# How does the AsH₃ flow through a viscous leak die away after the supply is shut?

An AsH₃ line for gas-source growth of InGaAs ends in a narrow viscous leak, and the leak opens into the vacuum side of the injector. A shut-off valve sits upstream. When it closes, the gas trapped between valve and leak keeps flowing. I wrote the decay as $Q_0e^{-t/\tau}$, with $\tau$ the trapped gas divided by the initial flow. Is that the right law for this leak? How much AsH₃ still comes through, and how long do I have to wait for the flow to fall to a chosen fraction?

---

## Answer

The decay is algebraic. With trapped volume $V$, initial pressure $P_0$ and a leak that obeys $Q=KP^2$,

$$
Q(t)=\frac{Q_0}{(1+t/\tau)^2},\qquad Q_0=KP_0^2,\qquad \tau=\frac{V}{KP_0}=\frac{P_0V}{Q_0}.
$$

The total amount that passes after shut-off is $P_0V$ in pressure–volume units. Your $\tau$ is the right time scale, but the exponential belongs to a leak whose flow is proportional to $P$.

### Premises and conventions

1. The gas is ideal, and line and leak share one constant temperature $T$.
2. The pressure $P(t)$ is uniform in the trapped volume $V$. All pressures are absolute.
3. The valve closes completely at $t=0$, when $P=P_0$. No gas is adsorbed, released or decomposed in the line.
4. The leak is a round tube of radius $a$ and length $L$, with laminar, viscous flow, no slip at the wall and a pressure-independent viscosity $\eta$. Inertia is left out.
5. The flow in the tube is quasi-steady, and the gas stored in the tube is left out of the balance.
6. The square of the outlet pressure is dropped against $P^2$.

The throughput $Q$ is the pressure times the volume flow rate, counted positive out of the trapped volume. If $\dot N$ molecules leave per unit time, the ideal-gas law gives $Q=\dot N k_BT$. At constant $T$, throughput therefore counts molecules.

### Step 1: why the leak law is quadratic

Let $p(z)$ be the pressure at distance $z$ along the tube. Under premise 4, the Hagen–Poiseuille law applied to a short slice gives the local volume flow rate

$$
\dot V(z)=-\frac{\pi a^4}{8\eta}\frac{dp}{dz}.
$$

The gas expands as it moves down the tube, so $\dot V$ depends on $z$. The molecular flow $\dot N$ does not, because the flow is quasi-steady. Hence

$$
Q=p\,\dot V=-\frac{\pi a^4}{8\eta}\,p\,\frac{dp}{dz}
$$

has the same value at every $z$. Integrating from the inlet, where $p=P$, to the outlet, where $p=P_{\rm out}$, gives

$$
QL=\frac{\pi a^4}{8\eta}\int_{P_{\rm out}}^{P}p\,dp
=\frac{\pi a^4}{16\eta}\left(P^2-P_{\rm out}^2\right).
$$

With premise 6 this becomes

$$
Q=KP^2,\qquad K=\frac{\pi a^4}{16\eta L}.
$$

One power of $P$ comes from the pressure difference that drives the flow, and the other from the density of the gas being driven.

### Step 2: balance of the trapped gas

The volume holds $N=PV/(k_BT)$ molecules. After shut-off nothing enters, so $dN/dt=-\dot N=-Q/(k_BT)$. Since $V$ and $T$ are constant,

$$
V\frac{dP}{dt}=-Q=-KP^2 .
$$

### Step 3: solving for the pressure

Divide by $-VP^2$:

$$
-\frac{1}{P^2}\frac{dP}{dt}=\frac{d}{dt}\left(\frac1P\right)=\frac KV .
$$

The reciprocal pressure grows linearly in time. With $P(0)=P_0$,

$$
\frac1{P(t)}=\frac1{P_0}+\frac{Kt}{V}
\quad\Longrightarrow\quad
P(t)=\frac{P_0}{1+t/\tau},\qquad \tau=\frac{V}{KP_0}.
$$

Inserting this in $Q=KP^2$ gives the flow stated at the top. Multiplying numerator and denominator of $\tau$ by $P_0$ gives $\tau=P_0V/Q_0$, so $\tau$ is the time in which the initial flow, if it were held constant, would carry away all the trapped gas.

### Step 4: the total tail

The throughput still to come after time $t$ is

$$
\int_t^\infty\frac{Q_0\,dt'}{(1+t'/\tau)^2}
=\frac{Q_0\tau}{1+t/\tau}
=\frac{P_0V}{1+t/\tau}=P(t)V .
$$

At $t=0$ this is $P_0V$, or $P_0V/(k_BT)$ molecules. The balance in Step 2 gives the same total without the quadratic law: integrating $Q=-V\,dP/dt$ from $P_0$ to zero yields $P_0V$ for any leak that finally empties the volume. The leak law determines when the gas arrives, while $P_0V$ fixes how much arrives.

### Step 5: why no exponential fits

An exponential has a constant relative decay rate. Here

$$
-\frac{d\ln Q}{dt}=\frac{2}{\tau+t},
$$

which falls as time passes. Starting from any time $t$, the flow needs a further

$$
\Delta t_{1/2}=(\sqrt2-1)(\tau+t)
$$

to halve, so each halving takes longer than the one before. For any constant $g>0$, the product $e^{gt}Q(t)$ grows without bound, so the algebraic tail eventually exceeds every decaying exponential.

Your formula follows from a linear leak, $Q=CP$. The balance is then $V\,dP/dt=-CP$, with solution $Q=Q_0e^{-Ct/V}$. Matching the initial flow requires $C=Q_0/P_0$, hence $V/C=P_0V/Q_0=\tau$. The two leaks therefore share $Q_0$, $\tau$ and the total $P_0V$.

Their curves cross once after $t=0$. With $x=t/\tau$, equality of the flows means

$$
g(x)=x-2\ln(1+x)=0 .
$$

Here $g(0)=0$ and $g'(x)=1-2/(1+x)$, so $g$ falls until $x=1$ and then rises without bound. It has one positive zero, at $x$ = 2.51. Before that time the viscous leak passes less than the linear one; after it, the viscous leak passes more.

### Step 6: waiting time and what controls it

Setting $Q(t_f)=fQ_0$ with $0<f<1$ gives

$$
t_f=\tau\left(\frac1{\sqrt f}-1\right),
\qquad\text{against}\qquad
t_f^{\rm lin}=\tau\ln\frac1f
$$

for the linear leak. Two consequences follow for the line:

- **At fixed $P_0$ and $K$**, the waiting time is proportional to $V$. Halving the trapped volume halves it.
- **At fixed $V$ and required growth flow $Q_0$**, $\tau=P_0V/Q_0$ is proportional to $P_0$. A lower line pressure with a more open leak, $K=Q_0/P_0^2$, shortens the tail.

At long times the starting pressure drops out:

$$
Q(t)\to\frac{Q_0\tau^2}{t^2}=\frac{V^2}{Kt^2}\qquad(t\gg\tau).
$$

### How long the formula applies

Suppose the quadratic law holds down to a line pressure $P_{\min}$. Since $P=P_0/(1+t/\tau)$, the formula for $Q(t)$ then applies until

$$
t_{\rm v}=\tau\left(\frac{P_0}{P_{\min}}-1\right).
$$

The gas left at that moment is $P_{\min}V$, and it completes the total $P_0V$ if the volume finally empties, whatever leak law takes over.

### Numerical illustration: an AsH₃ line for InGaAs

Take a model line with these conditions:

- trapped volume $V$ = 10 cm³
- AsH₃ pressure $P_0$ = 20000 Pa
- growth flow $Q_0$ = 0.004 Pa m³/s
- temperature $T$ = 300 K

The quadratic law is assumed to hold down to $P_{\min}$ = 1000 Pa.

The leak coefficient is $K=Q_0/P_0^2$ = 1.00 × 10⁻¹¹ m³/(Pa s), and the time scale is $\tau=P_0V/Q_0$ = 50 s. The total tail is $P_0V$ = 0.200 Pa m³, or 4.83 × 10¹⁹ AsH₃ molecules. This equals 50 s of AsH₃ supply at the full growth flow.

| $t/\tau$ | $t$ (s) | $Q/Q_0$, viscous leak | $Q/Q_0$, linear leak | fraction of gas left, viscous leak |
|---:|---:|---:|---:|---:|
| 1 | 50 | 0.250 | 0.368 | 0.500 |
| 3 | 150 | 0.0625 | 0.0498 | 0.250 |
| 9 | 450 | 0.0100 | 1.23 × 10⁻⁴ | 0.100 |

Now let the InGaAs layer end at $t=0$, followed by a growth pause of 60 s. At the end of the pause the AsH₃ flow is still 0.207 of $Q_0$, and 0.455 of the trapped gas has yet to pass the leak.

For the flow to fall to $f$ = 0.01, the wait is $t_f$ = 450 s. The exponential estimate gives 230 s, which is too short. The quadratic law is assumed to hold until $t_{\rm v}$ = 950 s, so $t_f$ lies within the stated range.

On a logarithmic flow axis the linear leak gives a straight line, while the curve of the viscous leak flattens as time passes. Both show $Q/Q_0$ after shut-off for the same $Q_0$ and $\tau$ = 50 s, and the horizontal line marks $f$ = 0.01. The curves cross at 126 s, and from there on the viscous leak passes more, so it reaches the line much later.

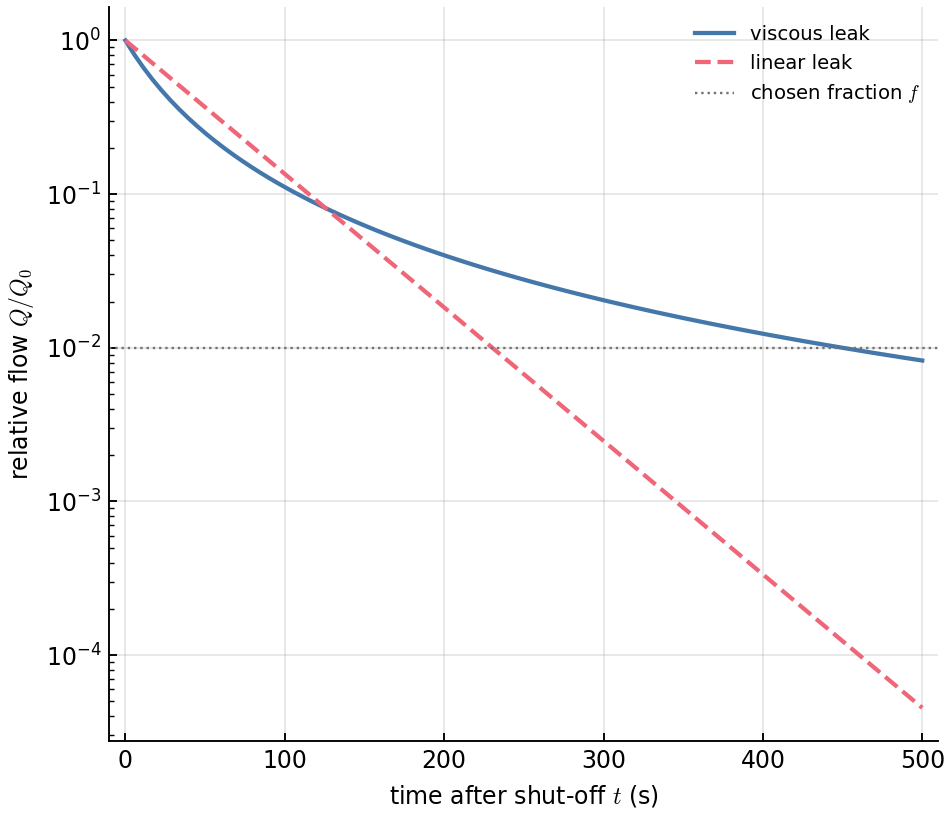

To reach the same fraction within the 60 s pause, at unchanged $P_0$ and $K$, the trapped volume has to shrink in the ratio of the two times:

$$
V'=V\,\frac{t_{\rm pause}}{t_f}.
$$

This gives **$V'$ = 1.33 cm³** in place of 10 cm³.